## Semi-integration and convolution voltammetry

A species O is reduced at a planar electrode of area $A$ by $\mathrm{O}+n\mathrm{e^-}\to\mathrm{R}$. Cathodic current $i$ is counted positive, $x$ is the distance from the electrode, and $E$ is the electrode potential. Transport is by linear diffusion in a semi-infinite, unstirred solution. The initial concentration of O is uniform and equal to $C$, and R is initially absent. The current is purely faradaic, and O and R take part in no reaction in the solution. The semi-integral of the current is

$$m(t)=\frac{1}{\sqrt{\pi}}\int_0^t\frac{i(u)}{\sqrt{t-u}}\,du .$$

### Problem 1. Surface concentrations from the current

Show that, for any potential programme,

$$C_\mathrm{O}(0,t)=C\left(1-\frac{m}{m_L}\right),\qquad m_L=nFAC\sqrt{D_\mathrm{O}},$$

and find $C_\mathrm{R}(0,t)$ when R is soluble and has diffusion coefficient $D_\mathrm{R}$.

**Solution.** The Laplace transform of Fick's second law, with the uniform initial concentration, is

$$s\bar C_\mathrm{O}-C=D_\mathrm{O}\frac{d^2\bar C_\mathrm{O}}{dx^2}.$$

The solution that remains bounded as $x\to\infty$ is

$$\bar C_\mathrm{O}(x,s)=\frac{C}{s}-B(s)\,e^{-x\sqrt{s/D_\mathrm{O}}} .$$

The current fixes the flux at the surface through $i/(nFA)=D_\mathrm{O}(\partial C_\mathrm{O}/\partial x)_{x=0}$. Hence $\bar i/(nFA)=B\sqrt{D_\mathrm{O}s}$, and

$$\bar C_\mathrm{O}(0,s)=\frac{C}{s}-\frac{1}{nFA\sqrt{D_\mathrm{O}}}\,\frac{\bar i(s)}{\sqrt{s}} .$$

Since $1/\sqrt{s}$ is the transform of $1/\sqrt{\pi t}$, the convolution theorem turns $\bar i/\sqrt{s}$ into $m(t)$. Therefore

$$C_\mathrm{O}(0,t)=C-\frac{m(t)}{nFA\sqrt{D_\mathrm{O}}}=C\left(1-\frac{m}{m_L}\right).$$

For R the initial concentration is zero and the flux has the opposite sign, so that

$$C_\mathrm{R}(0,t)=\frac{m(t)}{nFA\sqrt{D_\mathrm{R}}} .$$

No relation between $E$ and $t$ entered the derivation, so both results hold for any waveform.

### Problem 2. The limiting value and the inverse operation

(a) Recover $i(t)$ from $m(t)$.

(b) A constant current $i_0$ flows until the surface concentration of O reaches zero at time $\tau$. From then on the potential holds that concentration at zero. Find $\tau$ and the current for $t>\tau$.

**Solution.** (a) Semi-integrate $m$ once more and exchange the order of integration:

$$\frac{1}{\sqrt\pi}\int_0^t\frac{m(y)\,dy}{\sqrt{t-y}}
=\frac1\pi\int_0^t i(u)\left[\int_u^t\frac{dy}{\sqrt{(t-y)(y-u)}}\right]du=\int_0^t i(u)\,du .$$

The inner integral is the beta function $B(\tfrac12,\tfrac12)=\pi$. Differentiation with respect to $t$ gives $i$. If $m$ is continuous, has an integrable derivative and starts from $m(0)=0$, the result can be written

$$i(t)=\frac1{\sqrt\pi}\int_0^t\frac{m'(u)}{\sqrt{t-u}}\,du .$$

(b) At constant current $m=2i_0\sqrt{t/\pi}$. By Problem 1 the surface concentration vanishes when $m=m_L$, so

$$\sqrt\tau=\frac{\sqrt\pi\,m_L}{2i_0},\qquad m=m_L\sqrt{t/\tau}\quad(t\le\tau).$$

For $t>\tau$ the concentration stays at zero, and $m$ stays at $m_L$. The derivative $m'$ then vanishes after $\tau$, and part (a) gives

$$i(t)=\frac{m_L}{2\sqrt{\pi\tau}}\int_0^\tau\frac{du}{\sqrt{u(t-u)}}
=\frac{2i_0}{\pi}\arcsin\sqrt{\frac{\tau}{t}} .$$

The current equals $i_0$ at $t=\tau$ and has fallen to $i_0/2$ at $t=2\tau$, while $m$ has not changed. The plateau $m_L$ marks an exhausted surface, whatever waveform produced it.

### Problem 3. A Nernstian couple

Let the surface concentrations obey the Nernst equation with formal potential $E^{0\prime}$.

(a) Relate $E$ to $m$.

(b) Find the current of a linear sweep at rate $v=-dE/dt>0$ that starts far positive of the wave, and locate its peak.

**Solution.** (a) Insert the surface concentrations of Problem 1 into the Nernst equation:

$$E=E^{0\prime}+\frac{RT}{nF}\ln\frac{C_\mathrm{O}(0,t)}{C_\mathrm{R}(0,t)}
=E^{0\prime}+\frac{RT}{nF}\ln\sqrt{\frac{D_\mathrm{R}}{D_\mathrm{O}}}+\frac{RT}{nF}\ln\frac{m_L-m}{m}.$$

The first two terms define the half-wave potential $E_{1/2}$. Thus

$$E=E_{1/2}+\frac{RT}{nF}\ln\frac{m_L-m}{m},\qquad \frac{m}{m_L}=\frac{1}{1+e^{\xi}},\qquad \xi=\frac{nF(E-E_{1/2})}{RT}.$$

The sweep rate does not appear, and $m=m_L/2$ at $E=E_{1/2}$.

(b) Let the start of the sweep recede to $t\to-\infty$, where $m\to0$. Write $\sigma=nFv/RT$. At the earlier time $u$ the scaled potential was $\xi+\sigma(t-u)$, and the derivative of $m$ was

$$m'(u)=\frac{m_L\sigma}{4\cosh^2\{[\xi+\sigma(t-u)]/2\}} .$$

Put this into the inverse formula of Problem 2 and substitute $w^2=\sigma(t-u)$:

$$i=m_L\sqrt{\frac{nFv}{RT}}\;\chi(\xi),\qquad
\chi(\xi)=\frac{1}{2\sqrt\pi}\int_0^\infty\frac{dw}{\cosh^2[(\xi+w^2)/2]} .$$

Numerical maximisation over $-3\le\xi\le1$ gives a peak of height $\chi=$ 0.446 at $\xi=$ −1.11. The current has a peak, whereas its semi-integral rises monotonically to $m_L$.

At the current peak the semi-integral has reached 0.752 of its limit, and it levels off at $m_L$ while the current decays. The curves show $\chi$ and $m/m_L$ for the Nernstian couple against $\xi$, with the sweep running from right to left. In these scaled variables they hold for every sweep rate.

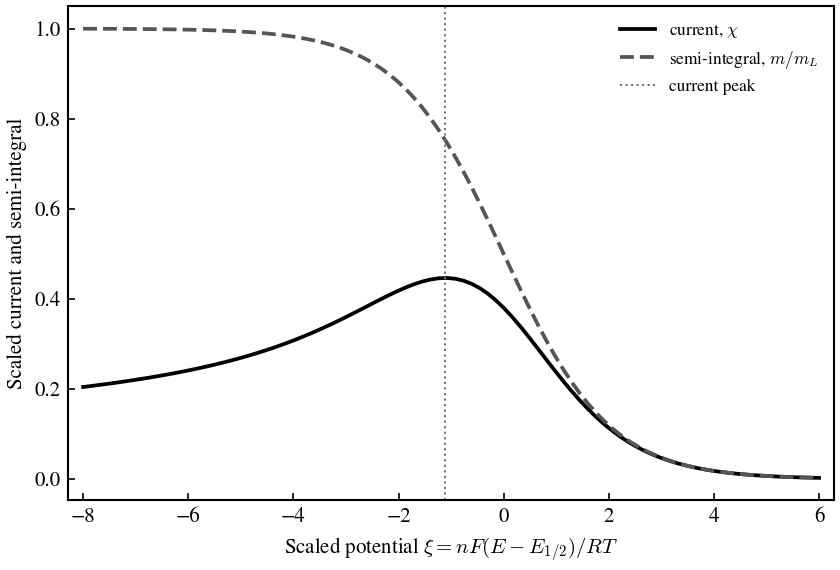

### Problem 4. Finite electron-transfer rate

The rate law is now

$$\frac{i}{nFA}=k\,C_\mathrm{O}(0,t)-k_b\,C_\mathrm{R}(0,t),\qquad \frac{k_b}{k}=e^{nF(E-E^{0\prime})/RT}.$$

(a) Find $k(E)$ from $i$ and $m$, without assuming how $k$ depends on potential.

(b) Find the current after a step to a constant potential.

(c) State the form of (a) for a step without reverse reaction.

**Solution.** (a) Substitution of the surface concentrations gives

$$i=\frac{k}{\sqrt{D_\mathrm{O}}}\left[m_L-m-m\sqrt{\frac{D_\mathrm{O}}{D_\mathrm{R}}}\,e^{nF(E-E^{0\prime})/RT}\right].$$

By the definition of $E_{1/2}$, the factor multiplying the last $m$ is $e^{\xi}$. Hence

$$\boxed{\,k(E)=\frac{\sqrt{D_\mathrm{O}}\;i}{m_L-m\left[1+e^{nF(E-E_{1/2})/RT}\right]}\,}$$

whenever the denominator is non-zero. A vanishing denominator is the Nernstian relation of Problem 3.

(b) At constant potential set $b=k/\sqrt{D_\mathrm{O}}$ and $K=b(1+e^\xi)$. The result of (a) becomes $i+Km=b\,m_L$, whose Laplace transform is

$$\bar i=\frac{b\,m_L}{\sqrt s\,(\sqrt s+K)},\qquad\text{so that}\qquad i(t)=b\,m_L\,e^{K^2t}\,\mathrm{erfc}(K\sqrt t) .$$

(c) With $k_b=0$ the term in $C_\mathrm{R}$ is absent, and

$$k(E)=\frac{\sqrt{D_\mathrm{O}}\;i}{m_L-m} .$$

This form needs neither $E_{1/2}$ nor any property of the product.

### Problem 5. Semi-integral of a sampled record

Currents $i_0,i_1,i_2,\dots$ are read at times $0,h,2h,\dots$ and joined by straight lines. Find $m_j=m(jh)$.

**Solution.** The joined record is a step of height $i_0$ plus a sum of ramps, one beginning at each reading:

$$i(t)=i_0+\frac1h\sum_{k\ge0}d_k\,(t-kh)_+ ,\qquad d_0=i_1-i_0,\qquad d_k=i_{k+1}-2i_k+i_{k-1}\ (k\ge1).$$

Here $(y)_+$ is $y$ for $y>0$ and zero otherwise. The step contributes $2i_0\sqrt{t/\pi}$. For a ramp of unit slope, the substitution $w^2=t-u$ gives

$$\frac1{\sqrt\pi}\int_0^t\frac{u\,du}{\sqrt{t-u}}=\frac{2}{\sqrt\pi}\int_0^{\sqrt t}(t-w^2)\,dw=\frac{4t^{3/2}}{3\sqrt\pi}.$$

Adding the contributions at $t=jh$ yields

$$m_j=2i_0\sqrt{\frac{jh}{\pi}}+\frac43\sqrt{\frac h\pi}\sum_{k=0}^{j-1}(j-k)^{3/2}d_k .$$

### Problem 6. A transfer coefficient that depends on potential

For a one-electron step define the transfer coefficient by

$$\alpha(E)=-\frac{RT}{F}\frac{d\ln k}{dE}.$$

Take a quadratic activation law with constant prefactor $Z$:

$$k=Z\,e^{-\Delta G^\ddagger/RT},\qquad \Delta G^\ddagger=\Delta G_0^\ddagger\left[1+\frac{F(E-E^0)}{4\Delta G_0^\ddagger}\right]^2 .$$

Here $E^0$ is the standard potential of the step, and $\Delta G_0^\ddagger$ is its molar barrier at $E=E^0$. Find $\alpha(E)$, and show how three values of $k$ determine $\Delta G_0^\ddagger$.

**Solution.** Differentiation gives

$$\alpha(E)=\frac1F\frac{d\Delta G^\ddagger}{dE}=\frac12+\frac{F(E-E^0)}{8\Delta G_0^\ddagger}.$$

The transfer coefficient is linear in $E$ with slope $F/(8\Delta G_0^\ddagger)$, and it falls as the potential becomes more negative.

Since $\ln k$ is quadratic in $E$, its chord slope over an interval equals its derivative at the midpoint. Two adjacent intervals of width $\Delta$, from $E_a$ to $E_a-\Delta$ and on to $E_a-2\Delta$, therefore give

$$\alpha_\mathrm{I}=\frac{RT}{F\Delta}\ln\frac{k(E_a-\Delta)}{k(E_a)},\qquad
\alpha_\mathrm{II}=\frac{RT}{F\Delta}\ln\frac{k(E_a-2\Delta)}{k(E_a-\Delta)} .$$

These values belong to midpoints a distance $\Delta$ apart, so

$$\Delta G_0^\ddagger=\frac{F\Delta}{8(\alpha_\mathrm{I}-\alpha_\mathrm{II})} .$$

### Problem 7. Reduction of tert-butyl bromide in DMF

Consider a model of the reduction of tert-butyl bromide in dimethylformamide (DMF) in which electron transfer and bond cleavage form one step,

$$(\mathrm{CH_3})_3\mathrm{CBr}+\mathrm{e^-}\to(\mathrm{CH_3})_3\mathrm{C}^{\bullet}+\mathrm{Br^-}.$$

The model has no reverse reaction, and the radical contributes no current. Ohmic drop and double-layer corrections are left out, so $k$ is an apparent rate constant.

The temperature is 298.15 K, the electrode area 0.1 cm², and the bromide concentration 2 mol m⁻³. The diffusion coefficient is assumed to be 10⁻⁵ cm² s⁻¹. A sweep at 0.3 V s⁻¹ starts at −2.0 V against the reference electrode of the cell. The current is read every 30 mV, beginning at the start of the sweep. The readings are made up for this exercise:

| $j$ | $i_j$ / µA | $j$ | $i_j$ / µA |
|---|---|---|---|
| 0 | 7.72 | 6 | 48.13 |
| 1 | 11.07 | 7 | 55.49 |
| 2 | 15.90 | 8 | 59.81 |
| 3 | 22.30 | 9 | 60.55 |
| 4 | 30.22 | 10 | 58.37 |
| 5 | 39.20 | | |

Join the readings by straight lines. Determine $k(E)$ and the variation of $\alpha$. Then extract $\Delta G_0^\ddagger$ and $E^0$ under the quadratic law, and test that law against rate constants not used to fix its parameters.

**Solution.** The sampling interval is $h=$ 0.100 s. With $n=1$, the limiting semi-integral is $m_L=FAC\sqrt{D_\mathrm{O}}=$ 61.0 µA s$^{1/2}$. The sum of Problem 5 gives $m_j$, and Problem 4(c) gives $k$:

| $j$ | $E$ / V | $m_j/m_L$ | $k$ / cm s⁻¹ |
|---|---|---|---|
| 0 | -2.00 | 0 | 4.00 × 10⁻⁴ |
| 2 | -2.06 | 0.107 | 9.22 × 10⁻⁴ |
| 5 | -2.15 | 0.346 | 0.00311 |
| 8 | -2.24 | 0.689 | 0.00997 |
| 10 | -2.30 | 0.857 | 0.0211 |

The current falls between the last two readings, yet $k$ continues to rise. The factor $m_L-m$ has removed the depletion of the surface from the kinetic information.

Readings 0, 5 and 10 form two intervals of width $\Delta=$ 150 mV. The formulas of Problem 6 give

- $\alpha_\mathrm{I}=$ 0.351 at the midpoint -2.075 V,
- $\alpha_\mathrm{II}=$ 0.328 at the midpoint -2.225 V.

The transfer coefficient decreases toward negative potentials, with slope $d\alpha/dE=$ 0.150 V⁻¹. The barrier at $E^0$ follows as

$$\Delta G_0^\ddagger=\frac{F}{8\,(d\alpha/dE)},$$

which is 80.4 kJ mol⁻¹. Extrapolation of the line to $\alpha=\tfrac12$ gives $E^0=$ −1.08 V against the same reference electrode. Both values belong to the model and rest on its assumed diffusion coefficient.

The rate constants at readings 2 and 8 were not used to fix these parameters. The quadratic law predicts

$$k(E_j)=k(E_0)\exp\left[-\frac{\Delta G^\ddagger(E_j)-\Delta G^\ddagger(E_0)}{RT}\right],$$

where $E_0$ denotes the potential of reading 0. The predictions are 9.22 × 10⁻⁴ cm s⁻¹ for $j=2$ and 0.00997 cm s⁻¹ for $j=8$. Each differs by less than 1% from the value obtained by convolution, so the linear variation of $\alpha$ describes these rate constants to that accuracy. Over the sweep it takes $\alpha$ from 0.362 at the first reading to 0.317 at the last.